## Appendix. Order of limits in the density response of a disordered metal film

### Model

Electrons of charge $-e$, free-electron mass $m$ and density $n$ form a three-dimensional gas at zero temperature, with $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$. Since $n\propto\mu^{3/2}$ at chemical potential $\mu$, the isothermal susceptibility is

$$\chi_T=\frac{\partial n}{\partial\mu}=N(E_F)=\frac{3n}{2E_F},$$

the density of states per volume for both spins. Impurities scatter elastically and isotropically at the rate $1/\tau$, giving the mean free path $\ell=v_F\tau$. The film is thick compared with $1/k_F$ and its surfaces reflect specularly.

A weak perturbation, uniform across the thickness, gives each electron the potential energy $-\phi\,e^{i(kz-\omega t)}$, with $z$ along the film. The amplitude $\phi$ includes the field of the induced charge, and $\delta n=\chi\phi$ defines the response.

Write the change of the Fermi distribution $f_0(\varepsilon)$ as $(-\partial f_0/\partial\varepsilon)\,\psi(u)$, where $u$ is the cosine of the angle between velocity and $z$. For $k\ll k_F$, $\hbar\omega\ll E_F$ and $k_F\ell\gg1$ we take the linearised Boltzmann equation

$$(-i\omega+ikv_Fu)\,\psi-ikv_Fu\,\phi=-\frac{\psi-\langle\psi\rangle}{\tau}.$$

Brackets denote the angular average, and $\delta n=\chi_T\langle\psi\rangle$. The collision term averages to zero, so particle number is conserved. Solving for $\psi$ and averaging gives

$$\chi=\chi_T\left[1+\frac{i\omega\tau\,G}{1-G}\right],\qquad G=\left\langle\frac1{1-i\omega\tau+ik\ell u}\right\rangle=\frac1{k\ell}\arctan\frac{k\ell}{1-i\omega\tau}.\tag{1}$$

### The two limits

For $k\ell\ll1$ and $\omega\tau\ll1$, expansion yields $1-G\simeq\tau(Dk^2-i\omega)$ with $D=v_F^2\tau/3$, so

$$\chi(k,\omega)=\chi_T\,\frac{Dk^2}{Dk^2-i\omega}.\tag{2}$$

Taking $\omega\to0$ first gives $\chi_T$: the density equilibrates. Taking $k\to0$ first gives zero: a conserved density cannot change uniformly.

Continuity fixes the particle current as $\omega\,\delta n/k$, and the electric field obeys $-eE=ik\phi$. The longitudinal conductivity is therefore $\sigma(k,\omega)=-ie^2\omega\chi/k^2$, and its dc value is the Einstein relation

$$\sigma_0=e^2\lim_{\omega\to0}\lim_{k\to0}\frac{\omega}{k^2}\,\mathrm{Im}\,\chi=e^2N(E_F)D=\frac{ne^2\tau}{m}.\tag{3}$$

The reverse order gives zero. The ratio $x=\omega/Dk^2$ governs the crossover:

$$\mathrm{Re}\,\chi=\frac{\chi_T}{1+x^2},\qquad \mathrm{Re}\,\sigma=\sigma_0\,\frac{x^2}{1+x^2}.\tag{4}$$

Without scattering, $\tau\to\infty$, Eq. (1) becomes

$$\chi=\chi_T\left[1-\frac s2\ln\left|\frac{1+s}{1-s}\right|+\frac{i\pi s}{2}\,\Theta(1-s)\right],\qquad s=\frac{\omega}{kv_F}>0,\tag{5}$$

with $\Theta$ the unit step. This tends to $N(E_F)$ for $s\to0$ and to $-\chi_T/3s^2=-nk^2/m\omega^2$ for $s\to\infty$. The limits again fail to commute.

### Question

A model film has the assumed parameters $n$ = 8 × 10²⁸ m⁻³ and $\tau$ = 10 fs. Hence $\ell$ = 15.4 nm, $N(E_F)$ = 17.7 eV⁻¹ nm⁻³, $D$ = 79.4 cm²/s and $\sigma_0$ = 2.25 × 10⁷ S/m. It is driven at $k$ = 2 × 10⁶ m⁻¹ and $\omega$ = 10¹⁰ s⁻¹, so that $k\ell$ = 0.0309, $\omega\tau$ = 1.0 × 10⁻⁴ and $x=x_0$ = 0.315.

How do the in-phase density response $\mathrm{Re}\,\chi$ and the dissipative conductivity $\mathrm{Re}\,\sigma$ respond to each of five changes?

### Reasoning

Since $x_0<1$, the film lies on the static side of the crossover. For small $x$, Eq. (4) gives the estimate $\mathrm{Re}\,\sigma\simeq\sigma_0x^2=e^2\chi_T\omega^2/Dk^4$.

**A. Halve $\tau$.** The susceptibility $\chi_T$ stays fixed, $D$ and $\sigma_0$ halve, and $x$ doubles. The density lags further, so $\mathrm{Re}\,\chi$ falls. The diffusion current cancels less of the drift current, and

$$\frac{\partial\ln\mathrm{Re}\,\sigma}{\partial\ln\tau}=\frac{x^2-1}{x^2+1}$$

is negative for $x<1$. Since $2x_0<1$, added disorder raises $\mathrm{Re}\,\sigma$, by an estimated factor of 2.

**B. Double $n$ at fixed $\tau$.** Now $\chi_T\propto n^{1/3}$, $D\propto n^{2/3}$ and $\sigma_0\propto n$. The larger $\chi_T$ and smaller $x$ both raise $\mathrm{Re}\,\chi$. The slope

$$\frac{\partial\ln\mathrm{Re}\,\sigma}{\partial\ln n}=\frac{3x^2-1}{3(1+x^2)}$$

stays negative because $x_0^2<1/3$. Thus $\mathrm{Re}\,\sigma$ falls, by an estimated factor of $2^{-1/3}$, although $\sigma_0$ doubles.

**C. Halve $k$.** Electrons must diffuse twice as far, and $x$ quadruples. The response moves towards the limit with $k\to0$ first: $\mathrm{Re}\,\chi$ falls and $\mathrm{Re}\,\sigma$ rises, by an estimated factor of 16.

**D. Halve $k$ and divide $\omega$ by four.** Both approach zero, but $x$ stays fixed, so neither response changes.

**E. Remove the scatterers.** Equation (5) applies, with $s=x_0k\ell/3$ = 0.00324, where $\ell$ is the original mean free path. Then $\mathrm{Re}\,\chi$ rises almost to $\chi_T$. The ratio $\mathrm{Im}\,\chi/\chi_T$ changes from $x_0/(1+x_0^2)$ to $\pi s/2$, so $\mathrm{Re}\,\sigma$ is multiplied by $\pi k\ell(1+x_0^2)/6$. It falls, by an estimated factor of $\pi k\ell/6$.

### Calculation

Rows A–D follow from Eqs. (3) and (4), and row E from Eq. (5). Ratios refer to the original film and drive.

| Change | New $x$ | $\sigma_0$ ratio | $\mathrm{Re}\,\chi$ ratio | $\mathrm{Re}\,\sigma$ ratio, estimated | $\mathrm{Re}\,\sigma$ ratio, calculated |
|---|---|---|---|---|---|
| A: $\tau/2$ | 0.630 | 1/2 | 0.787 | 2 | 1.57 |
| B: $2n$ | 0.198 | 2 | 1.33 | 0.794 | 0.839 |
| C: $k/2$ | 1.26 | 1 | 0.425 | 16 | 6.80 |
| D: $k/2$, $\omega/4$ | 0.315 | 1 | 1 | 1 | 1 |
| E: $\tau\to\infty$ | – | $\infty$ | 1.10 | 0.0162 | 0.0178 |

For the original film and rows A–D, Eq. (4) agrees with Eq. (1) within one part in a thousand.

Every predicted sign holds. In rows A–D the calculated ratio equals the estimate times $(1+x_0^2)/(1+x^2)$. This factor departs furthest from unity in row C, where $x$ passes 1 and $\mathrm{Re}\,\sigma$ begins to saturate at $\sigma_0$. In rows A, B and E, $\mathrm{Re}\,\sigma$ moves opposite to $\sigma_0$: the Einstein relation describes the limit with $k\to0$ first, while the drive lies on the side with $\omega\to0$ first.

The dissipative conductivity $\mathrm{Re}\,\sigma$ is plotted against $\tau$ at the original $n$, $k$ and $\omega$: it follows $\sigma_0$ only for $x\gg1$ and peaks at $x=1$, where $\tau$ = 3.15 fs. The original film, with $\tau$ = 10 fs, lies on the falling side, so halving $\tau$ raises $\mathrm{Re}\,\sigma$. Around $k\ell=1$, at $\tau$ = 324 fs, Eq. (1) leaves the diffusive result of Eq. (4) and levels off towards the collisionless value of row E, 3.61 × 10⁴ S/m.

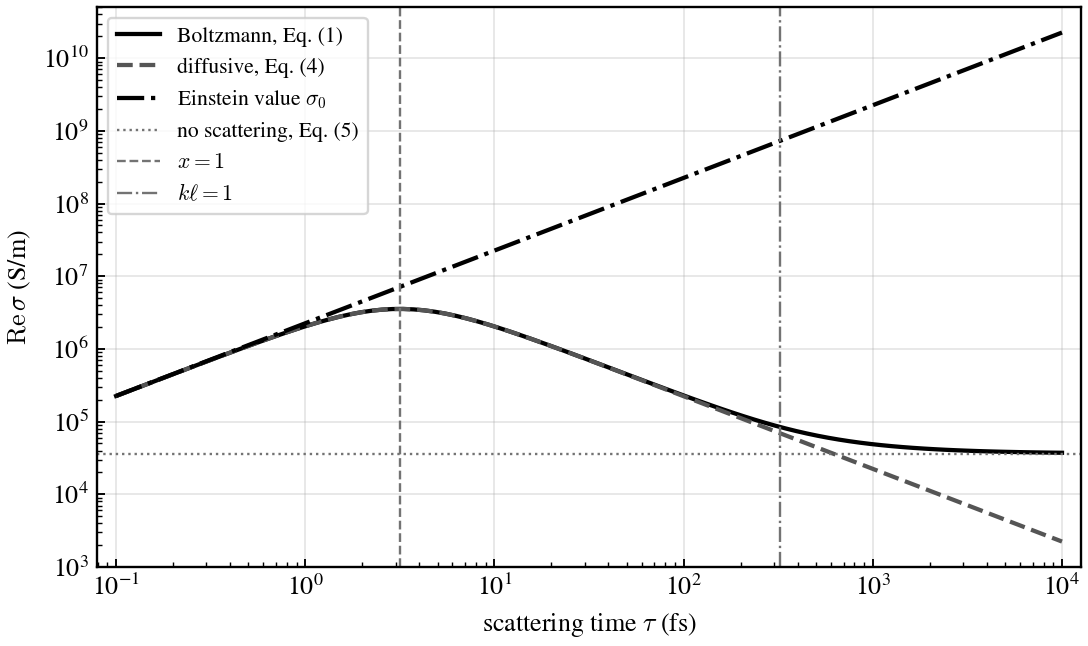

